# When can a dry patch open in a rinse film?

A horizontal liquid film of thickness $h$ covers a flat, hydrogen-terminated germanium wafer. Treat it as a model system with these values:

- surface tension $\gamma=$ 0.07 N/m (assumed)
- density difference between liquid and gas $\rho=$ 1000 kg/m³ (assumed)
- equilibrium contact angle $\theta=$ 70°, measured through the liquid (assumed)
- gravitational acceleration $g=$ 9.81 m/s²
- film thickness $h=$ 2.8 mm

**The question.** How does the critical thickness for a dry patch respond, in sign and size, to each of these changes, made one at a time?

1. $\theta$ rises by 10°.
2. $\gamma$ falls by 20 % at fixed $\theta$.
3. $\gamma$ falls by 20 % at fixed solid surface energies.
4. $\rho$ rises by 10 %.

## Step 1: Build the energy balance

The premises are a fixed liquid volume, interfacial energies independent of thickness, a surface described by a height $z(x,y)$, and side boundaries that add no energy. Young's law gives $\gamma_{SV}-\gamma_{SL}=\gamma\cos\theta$, where $SV$ and $SL$ denote the solid–gas and solid–liquid interfaces.

**Pause.** Which energy falls when an area $A$ becomes dry, and which rises?

Drying removes the liquid surface and the solid–liquid interface and exposes the solid. The interfacial change per dry area is
$$\gamma_{SV}-\gamma_{SL}-\gamma=-\gamma(1-\cos\theta).$$

Gravity opposes this. The energy per area of a layer of height $z$ is $\rho g z^2/2$. Because the volume is fixed, $\int(z-h)\,dS=0$, so $\int(z^2-h^2)\,dS=\int(z-h)^2\,dS$. The total change from the flat film is therefore
$$\Delta E=\frac{\rho g}{2}\int(z-h)^2dS+\gamma\int_{\rm wet}\left(\sqrt{1+|\nabla z|^2}-1\right)dS-\gamma(1-\cos\theta)A .$$

In the dry area $z=0$, so the first integral contributes $\rho g h^2A/2$ there. Both integrals over the wet area are non-negative. Hence
$$\Delta E\ \ge\ \frac{\rho g}{2}\left(h^2-h_c^2\right)A,\qquad h_c^2=\frac{2\gamma(1-\cos\theta)}{\rho g}.$$

With $1-\cos\theta=2\sin^2(\theta/2)$,
$$\boxed{h_c=2\sqrt{\frac{\gamma}{\rho g}}\,\sin\frac{\theta}{2}}$$

## Step 2: Read the threshold

**Pause.** What does the balance say on each side of $h_c$?

For $h\ge h_c$, no dry patch lowers the energy. For $h<h_c$, test a circular patch of radius $R$ with a vertical wall, in a film so wide that its level does not rise:
$$\Delta E=2\pi Rh\gamma-\frac{\rho g}{2}\left(h_c^2-h^2\right)\pi R^2 .$$
This is negative once
$$R>\frac{4\gamma h}{\rho g\,(h_c^2-h^2)} .$$

Small distortions that leave the wafer covered have $A=0$ and cost energy. The film is thus metastable: it resists small distortions, yet a large enough dry patch lowers its energy.

For the model film, $h_c=$ 3.06 mm. The film of 2.8 mm lies below this threshold and is metastable. The vertical-wall patch lowers the energy beyond $R=$ 51.6 mm.

## Step 3: Predict the signs

**Pause.** Write down four signs before reading on. Which of changes 2 and 3 has the larger effect?

1. **Larger angle.** Drying releases more interfacial energy, so a thicker film can gain from a patch: $h_c$ rises.
2. **Lower tension, fixed angle.** The released energy falls in proportion to $\gamma$: $h_c$ falls.
3. **Lower tension, fixed solid energies.** Now $\gamma\cos\theta$ is fixed and positive. The released energy, $\gamma-\gamma\cos\theta$, loses the same amount as $\gamma$ but starts from a smaller value. Its fractional loss is larger, so $h_c$ falls further than in change 2.
4. **Higher density.** Displacing liquid costs more: $h_c$ falls.

## Step 4: Calculate the sizes

Let $\theta'$ be the new angle in change 1, $s$ the ratio of new to old tension, and $r$ the ratio of new to old density. The ratios of new to old $h_c$ are
$$\frac{\sin(\theta'/2)}{\sin(\theta/2)},\qquad \sqrt{s},\qquad \sqrt{\frac{s-\cos\theta}{1-\cos\theta}},\qquad \frac{1}{\sqrt r}.$$

The third ratio requires $s>\cos\theta$, so that wetting stays partial. In that case the angle itself drops to 64.7°.

| Change | New $h_c$ (mm) | Change in $h_c$ (%) | Film of 2.8 mm |
|---|---:|---:|---|
| 1. Larger $\theta$ | 3.43 | 12.1 | metastable |
| 2. Lower $\gamma$, fixed $\theta$ | 2.74 | −10.6 | stable |
| 3. Lower $\gamma$, fixed solid energies | 2.56 | −16.6 | stable |
| 4. Higher $\rho$ | 2.92 | −4.65 | metastable |

Here "stable" means that no dry patch lowers the energy. Both reductions of surface tension move $h_c$ below the film thickness; the density increase lowers $h_c$ but leaves it above the film thickness.

Compared with a reduction of $\gamma$ at fixed $\theta$, the same reduction at fixed solid energies lowers $h_c$ further, and the gap widens as $\gamma$ falls. The plot shows $h_c$ against the reduction in both cases, starting from $\gamma=$ 0.07 N/m and $\theta=$ 70°, with $\rho=$ 1000 kg/m³ held fixed. The threshold reaches the film thickness of 2.8 mm at a reduction of 16.5 % for fixed $\theta$, but already at 10.9 % for fixed solid energies.

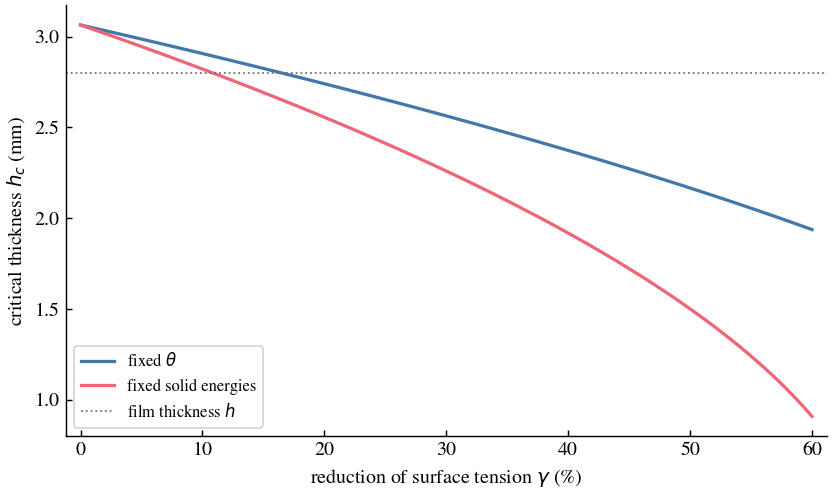

